# Hebel–Slichter coherence peak in a model of $^{71}$Ga quadrupole resonance

## Problem

A model superconducting metal stands for gallium, and its nuclei stand for $^{71}$Ga. All its properties are assumed, and every numerical result below belongs to the model.

**Nuclei.** Each has spin $I=3/2$ and sits in zero magnetic field in an axially symmetric electric field gradient:

$$H_Q=\frac{h\nu_Q}{6}\left[3I_z^2-I(I+1)\right].$$

The doublets $m=\pm3/2$ and $m=\pm1/2$ are separated by $w=\hbar\omega_0=h\nu_Q$. The nuclear quadrupole resonance (NQR) frequency is assumed to be $\nu_Q$ = 10 MHz.

**Electrons.** They stay in thermal equilibrium and have, in the normal state, a constant density of states $\rho$ per atom and spin direction. Below an assumed $T_c$ = 1.0 K they form a spin-singlet BCS state with sharp quasiparticle energies and a real, isotropic gap

$$\Delta(T)=r\,k_BT_c\tanh\left(q\sqrt{T_c/T-1}\right),$$

with the assumed values $r$ = 1.75 and $q$ = 1.75.

**Coupling.** The nuclei relax through a contact hyperfine interaction whose strength $A$ is the same for all electron states; it is treated by the golden rule. In the normal state the product of the relaxation time and the temperature is assumed to be $T_{1n}T=\kappa$ = 1.0 s K.

**Conventions.** The rate of a transition between $m$ and $m+1$ in different doublets is written $[I(I+1)-m(m+1)]\,W$, with $W=W_\downarrow$ when the nucleus gives up the energy $w$ and $W=W_\uparrow$ when it takes it up. The relaxation time is defined by $1/T_1=W_\downarrow+W_\uparrow$. The ratio $R=T_{1n}/T_{1s}$ compares the superconducting state (s) with the state of zero gap (n) at the same temperature. Energies are measured from the Fermi level, and

$$f(E)=\frac{1}{e^{E/k_BT}+1},\qquad b=\frac{\Delta}{k_BT},\qquad s=\frac{w}{k_BT}.$$

**Questions.**

(a) Find the recovery law of the NQR signal and derive $R$.

(b) Reduce $R$ for $w\ll k_BT,\Delta$, show that it rises above 1 below $T_c$, and evaluate it at 0.80 K.

(c) Find the low-temperature law and evaluate it at 0.20 K.

(d) Make the gap anisotropic: let it be distributed uniformly between $(1-a)\Delta$ and $(1+a)\Delta$ over the states of the Fermi surface, with an assumed $a$ = 0.1. Find the new ratio $R_a$.

(e) Tabulate the ratios and the recovery times at 0.95, 0.90, 0.80, 0.60, 0.40 and 0.20 K.

## Answers

**(a)** The signal recovers with the single time constant $\tau=T_1/3$. For $w<2\Delta$, with $E'=E+w$,

$$R=2\int_\Delta^\infty C(E)\,\frac{f(E)-f(E')}{w}\,dE,\qquad C(E)=\frac{EE'+\Delta^2}{\sqrt{(E^2-\Delta^2)(E'^2-\Delta^2)}}.\tag{1}$$

**(b)** For $w\ll k_BT,\Delta$,

$$R\simeq\frac b2\,\mathrm{sech}^2\frac b2\;\ln\frac{8\Delta}{w}+\frac{2}{e^b+1}-J(b),\tag{2}$$

$$J(b)=\frac b2\int_b^\infty \mathrm{sech}^2\frac y2\,\tanh\frac y2\,\ln\frac{y+b}{y-b}\,dy.$$

At 0.80 K, $R$ = 4.02. The excess of $R$ over 1 is the Hebel–Slichter coherence peak.

**(c)** For $w\ll k_BT\ll\Delta$, with Euler's constant $\gamma_E$,

$$R\simeq 2b\,e^{-b}\left[\ln\frac{4k_BT}{w}-\gamma_E\right].\tag{3}$$

At 0.20 K this gives 0.0192.

**(d)** For $w\ll a\Delta\ll k_BT$ and $a\ll1$, the ratio $R_a$ follows from Eq. (2) by the replacement

$$w\;\to\;2e^{-3/2}\,a\Delta.\tag{4}$$

At 0.80 K the spread of the gap lowers the ratio to $R_a$ = 1.90.

**(e)** The table stands in step 7.

## Solution

### 1. Recovery of the NQR signal

Let $P$ be the total population of the upper doublet $m=\pm3/2$. The signal is proportional to the population difference $1-2P$. The contact interaction is linear in the nuclear spin, so it changes $m$ by at most one unit. The transitions $\pm1/2\leftrightarrow\pm3/2$ carry the factor $15/4-3/4=3$, and the transition $-1/2\leftrightarrow1/2$ leaves $P$ unchanged. Hence

$$\frac{dP}{dt}=-3W_\downarrow P+3W_\uparrow(1-P).$$

A departure from equilibrium decays as $e^{-t/\tau}$ with $1/\tau=3(W_\downarrow+W_\uparrow)=3/T_1$.

### 2. The coherence factor

For a nucleus at the origin of a crystal of $N_a$ atoms, the part of the contact interaction that changes $m$ is

$$H'=\frac{A}{2N_a}\,I_+\sum_{\mathbf k,\mathbf k'}c^\dagger_{\mathbf k'\downarrow}c_{\mathbf k\uparrow}+\text{h.c.},$$

where $c^\dagger$ and $c$ create and annihilate electrons. A state of band energy $\xi$ gives a quasiparticle of energy $E=\sqrt{\xi^2+\Delta^2}$. The Bogoliubov transformation to the quasiparticle operators $\gamma$ is

$$c_{\mathbf k\uparrow}=u\,\gamma_{\mathbf k\uparrow}+v\,\gamma^\dagger_{-\mathbf k\downarrow},\qquad c^\dagger_{\mathbf k\downarrow}=u\,\gamma^\dagger_{\mathbf k\downarrow}-v\,\gamma_{-\mathbf k\uparrow},$$

with $u=\cos(\theta/2)$, $v=\sin(\theta/2)$, $\cos\theta=\xi/E$ and $\sin\theta=\Delta/E$. Primes mark quantities that belong to $\mathbf k'$.

Terms that create or destroy two quasiparticles need an energy of at least $2\Delta$ and do not contribute for $w<2\Delta$. The remaining terms are

$$uu'\,\gamma^\dagger_{\mathbf k'\downarrow}\gamma_{\mathbf k\uparrow}-vv'\,\gamma_{-\mathbf k'\uparrow}\gamma^\dagger_{-\mathbf k\downarrow}.$$

Anticommuting the operators in the second term reverses its sign, and relabelling $\mathbf k\leftrightarrow-\mathbf k'$ in the sum gives it the operators of the first. The two amplitudes therefore add, and the squared amplitude is

$$(uu'+vv')^2=\cos^2\frac{\theta-\theta'}{2}=\frac12\left(1+\frac{\xi\xi'+\Delta^2}{EE'}\right).\tag{5}$$

### 3. The ratio of the rates

The golden rule gives

$$W_\downarrow=\frac{2\pi}{\hbar}\left(\frac{A}{2N_a}\right)^2\sum_{\mathbf k,\mathbf k'}(uu'+vv')^2\,f(E)\,[1-f(E')]\,\delta(E'-E-w),$$

and $W_\uparrow$ is the same sum with $f(E)$ and $f(E')$ exchanged. For $E'=E+w$ the two thermal factors add to

$$f(E)[1-f(E')]+f(E')[1-f(E)]=[f(E)-f(E')]\coth\frac s2.$$

Each energy $E>\Delta$ occurs on two branches, $\xi=\pm\sqrt{E^2-\Delta^2}$, each with the density of states $\rho E/\sqrt{E^2-\Delta^2}$ per atom. In the sum over the four pairs of branches the term $\xi\xi'$ of Eq. (5) cancels, which leaves $2(1+\Delta^2/EE')$. Multiplied by the two densities of states, this is $2\rho^2C(E)$. Thus

$$\frac1{T_{1s}}=\frac{\pi A^2\rho^2}{2\hbar}\coth\frac s2\;\cdot\,2\int_\Delta^\infty C(E)\,[f(E)-f(E')]\,dE.$$

In the normal state the same calculation is done with the electrons themselves. The squared amplitude is 1, and $\int_{-\infty}^{\infty}[f(\xi)-f(\xi+w)]\,d\xi=w$, so

$$\frac1{T_{1n}}=\frac{\pi A^2\rho^2}{2\hbar}\,w\coth\frac s2\;\simeq\;\frac{\pi A^2\rho^2}{\hbar}\,k_BT\qquad(s\ll1).$$

This is the Korringa law, with $\kappa=\hbar/(\pi A^2\rho^2k_B)$. Dividing the two rates cancels the coupling constant and the hyperbolic cotangent and gives Eq. (1). The recovery time in the superconductor is then

$$\tau=\frac{\kappa}{3TR}.\tag{6}$$

### 4. The logarithm and the peak

For $w\ll k_BT$ the quotient $[f(E)-f(E')]/w$ becomes $-df/dE$. In $C(E)$ the energy $w$ has to be kept, because with $w=0$ the integral diverges at the gap edge. Put $x=E-\Delta$ and $G(E)=\int_\Delta^E C\,dE$, and take $w\ll\Delta$.

Near the edge, where $x\ll\Delta$,

$$C\simeq\frac{\Delta}{\sqrt{x(x+w)}},\qquad G\simeq2\Delta\,\mathrm{arsinh}\sqrt{\frac xw},\tag{7}$$

and $G$ tends to $\Delta\ln(4x/w)$ for $x\gg w$.

Throughout the range $x\gg w$, $C\simeq(E^2+\Delta^2)/(E^2-\Delta^2)$, which has the antiderivative $E+\Delta\ln[(E-\Delta)/(E+\Delta)]$. Matching the two forms in the overlap $w\ll x\ll\Delta$ fixes the constant:

$$G\simeq(E-\Delta)+\Delta\ln\frac{8\Delta}{w}-\Delta\ln\frac{E+\Delta}{E-\Delta}.$$

Integration by parts turns Eq. (1) into $R=2\int_\Delta^\infty G\,(d^2f/dE^2)\,dE$. The boundary terms are zero, and the contribution of the strip $x\lesssim w$ vanishes with $w$. With $y=E/k_BT$,

$$-\frac{df}{dE}=\frac{\mathrm{sech}^2(y/2)}{4k_BT},\qquad\frac{d^2f}{dE^2}=\frac{\mathrm{sech}^2(y/2)\tanh(y/2)}{4(k_BT)^2}.$$

The three terms of $G$ give, in order, $2f(\Delta)$, the logarithmic term of Eq. (2), and $-J(b)$. This proves Eq. (2).

Close to $T_c$, in the range $w\ll\Delta\ll k_BT$, the logarithm in $J$ is $2b/y$ for $y\gg b$, so $J$ is of order $b^2$. Also $2f(\Delta)\simeq1-b/2$. To first order in $b$,

$$R\simeq1+\frac b2\left(\ln\frac{8\Delta}{w}-1\right)>1.$$

The opening of the gap therefore speeds up the relaxation.

Since $\ln(8\Delta/w)=\ln(k_BT/w)+\ln 8b$, the term of Eq. (2) that grows without bound as $w\to0$ at fixed $b$ is

$$R_{\log}=\frac{\Delta}{2k_BT}\,\mathrm{sech}^2\frac{\Delta}{2k_BT}\,\ln\frac{k_BT}{\hbar\omega_0}.$$

The factor before this logarithm is largest where $b\tanh(b/2)=1$. The root is $b$ = 1.54, where the factor equals 0.448. The model's gap reaches this value of $b$ at 0.799 K.

**Numbers at 0.80 K.** The three energies are $\Delta$ = 0.106 meV, $k_BT$ = 0.0689 meV and $w$ = 4.14 × 10⁻⁵ meV. Hence $b$ = 1.54, $s$ = 6.00 × 10⁻⁴ and $\ln(8\Delta/w)$ = 9.93. Equation (2) gives

$R$ = 0.448 × 9.93 + 0.353 − 0.775 = 4.02.

The term $R_{\log}$ taken alone has the smaller value 3.32.

The normal-state time is $T_{1n}$ = (1.0 s K)/(0.80 K) = 1.25 s. Therefore $T_{1s}=T_{1n}/R$ = 0.311 s, and the signal recovers with $\tau$ = 0.104 s. At $T_c$ the recovery time is $\kappa/3T_c$ = 0.333 s, so cooling from $T_c$ to 0.80 K makes the recovery faster by a factor of 3.22.

### 5. Low temperature

For $k_BT\ll\Delta$ the occupation is $f(E)\simeq e^{-b}e^{-x/k_BT}$. It confines the integral to $x\ll\Delta$, where Eq. (7) holds. The substitution $x=w\sinh^2\phi$ gives $dx/\sqrt{x(x+w)}=2\,d\phi$, and

$$\int_0^\infty\frac{e^{-x/k_BT}\,dx}{\sqrt{x(x+w)}}=2\int_0^\infty e^{-s\sinh^2\phi}\,d\phi=e^{s/2}K_0(s/2),$$

where $K_0$ is the modified Bessel function of the second kind. Because $f(E)-f(E')\simeq(1-e^{-s})f(E)$, Eq. (1) becomes

$$R\simeq\frac{4b}{s}\,\sinh\frac s2\;K_0\!\left(\frac s2\right)e^{-b}.$$

This vanishes as $T\to0$. The ratio thus starts from 1 at $T_c$, rises above 1 and falls to zero, so it passes through a peak.

For $s\ll1$, $K_0(s/2)\simeq\ln(4/s)-\gamma_E$, which proves Eq. (3). The factor $1/T$ in $b$ cancels the factor $T$ of the Korringa law:

$$\frac1{T_{1s}}\simeq\frac{2\Delta}{k_B\kappa}\left[\ln\frac{4k_BT}{w}-\gamma_E\right]e^{-\Delta/k_BT}.$$

The rate is thermally activated, with the activation energy $\Delta$ and a prefactor that depends logarithmically on $T$.

**Numbers at 0.20 K.** Here $\Delta$ = 0.151 meV and $b$ = 8.73. The three factors give

$1/T_{1s}$ = 3.49 s$^{-1}$ × 6.84 × 1.61 × 10⁻⁴ = 0.00385 s$^{-1}$.

This corresponds to $R$ = 0.0192; the full integral (1) gives 0.0194.

### 6. Anisotropic gap

If the initial and final states have the gaps $\Delta_1$ and $\Delta_2$, the product $\Delta_1\Delta_2$ replaces $\Delta^2$ in Eq. (5). Since $A$ is the same for all states, the averages over $\Delta_1$ and $\Delta_2$ factorise. For $w\ll a\Delta,k_BT$ the limit $w\to0$ gives

$$R_a=2\int_{\Delta_-}^\infty\left[\mathcal N(E)^2+\mathcal M(E)^2\right]\left(-\frac{df}{dE}\right)dE,\qquad\Delta_\pm=(1\pm a)\Delta.\tag{8}$$

Here $\mathcal N$ and $\mathcal M$ are the averages of $E/\sqrt{E^2-\Delta_1^2}$ and $\Delta_1/\sqrt{E^2-\Delta_1^2}$, to which states with $\Delta_1>E$ contribute zero. Integration over $\Delta_1$ with the weight $1/(2a\Delta)$ yields

$$\mathcal N=\frac{E}{2a\Delta}\left[\arccos\frac{\Delta_-}{E}-\arccos\frac{\Delta_+}{E}\right],\qquad\mathcal M=\frac{\sqrt{E^2-\Delta_-^2}-\sqrt{E^2-\Delta_+^2}}{2a\Delta},$$

where the terms containing $\Delta_+$ are omitted for $E<\Delta_+$. Both functions are bounded, so Eq. (8) is finite without the cutoff $w$.

To obtain Eq. (4), take $a\ll1$ and $a\Delta\ll k_BT$, and integrate over energy before averaging. For one pair of gaps the kernel near the edge is $\Delta/\sqrt{x(x+D)}$, with $D=|\Delta_1-\Delta_2|$ and $x$ measured from the larger gap. This is Eq. (7) with $D$ in place of $w$, so Eq. (2) holds with $\ln D$ in place of $\ln w$. For two independent gaps, each uniform over a width $L=2a\Delta$, the difference $D$ has the probability density $2(L-D)/L^2$. Then

$$\left\langle\ln\frac DL\right\rangle=\int_0^1 2(1-z)\ln z\,dz=-\frac32.$$

The effective cutoff is $Le^{-3/2}$, which proves Eq. (4).

In the opposite limit, $k_BT\ll a\Delta,\Delta_-$, the integral (8) is confined to the lower edge. There $\mathcal N^2+\mathcal M^2\simeq\Delta_-(E-\Delta_-)/(a\Delta)^2$, and

$$R_a\simeq\frac{2(1-a)}{a^2b}\,e^{-(1-a)b}.$$

The activation energy is now the smallest gap, $\Delta_-$.

**Numbers at 0.80 K.** The effective cutoff is 0.00474 meV, which is 115 times $w$. The logarithm in Eq. (2) falls from 9.93 to $\ln(4e^{3/2}/a)$ = 5.19, and the result is $R_a\simeq$ 1.90. Numerical integration of Eq. (8) gives 1.90.

### 7. Temperature dependence

The ratios in the table are numerical integrals of Eqs. (1) and (8). The recovery times follow from Eq. (6): $\tau_n$ with the ratio 1, $\tau$ with $R$, and $\tau_a$ with $R_a$. At these temperatures $w/k_BT$ is at most 0.0024, $w/\Delta$ at most 7.2 × 10⁻⁴, and $w/a\Delta$ at most 0.0072.

| $T$ (K) | $b$ | $R$ | $R_a$ | $\tau_n$ (s) | $\tau$ (s) | $\tau_a$ (s) |
|---|---|---|---|---|---|---|
| 0.95 | 0.702 | 3.26 | 1.97 | 0.351 | 0.108 | 0.178 |
| 0.90 | 1.02 | 3.84 | 2.07 | 0.370 | 0.0964 | 0.179 |
| 0.80 | 1.54 | 4.02 | 1.90 | 0.417 | 0.104 | 0.219 |
| 0.60 | 2.60 | 2.77 | 1.11 | 0.556 | 0.201 | 0.502 |
| 0.40 | 4.26 | 0.902 | 0.312 | 0.833 | 0.924 | 2.67 |
| 0.20 | 8.73 | 0.0194 | 0.00559 | 1.67 | 85.9 | 298 |

Equation (2) reproduces every entry for $R$ to better than one part in $10^4$. The largest tabulated $R$ is the one at 0.80 K. The spread of the gap lowers the ratio at all six temperatures, but $R_a$ still exceeds 1 at the four highest, so the coherence peak survives in the anisotropic model with a reduced height.

The plot below shows $R$ from Eq. (1) and $R_a$ from Eq. (8) against temperature, for $T_c$ = 1.0 K, $\nu_Q$ = 10 MHz and $a$ = 0.1. On cooling from $T_c$, both ratios rise steeply above the normal-state value 1, pass through the coherence peak and then fall towards zero. With the anisotropic gap the maximum is about half as high, and the ratio drops below 1 at a higher temperature.

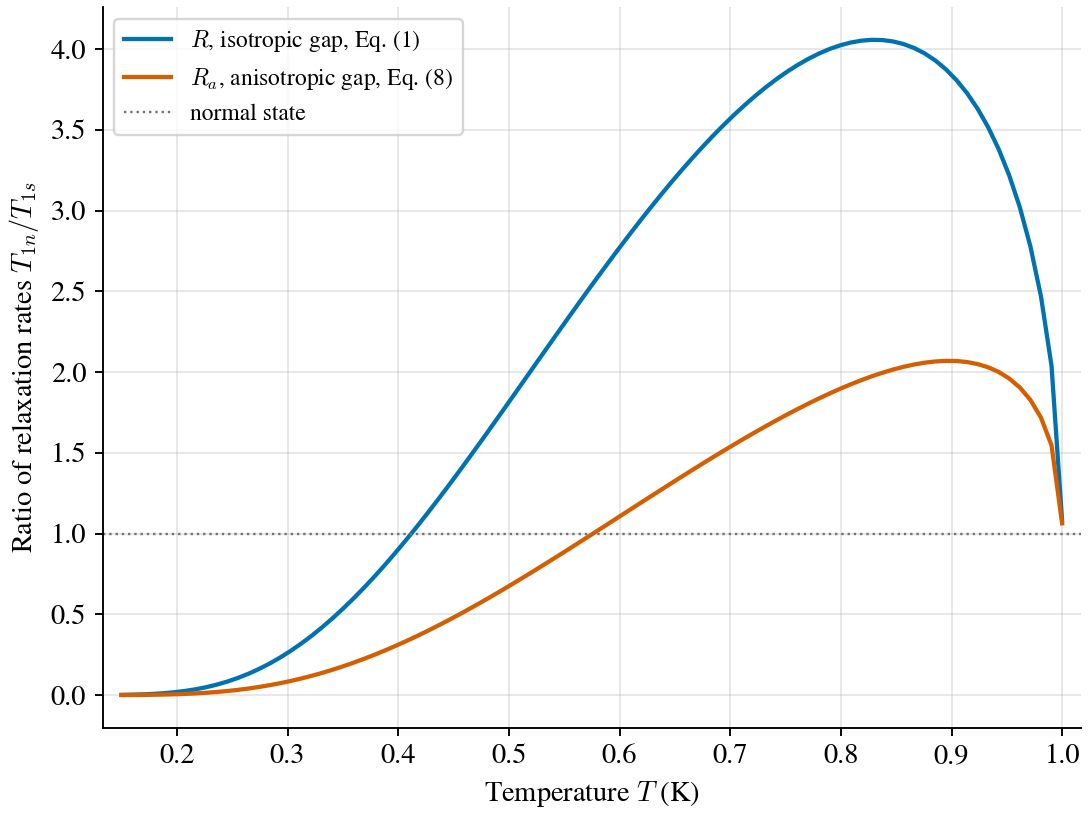

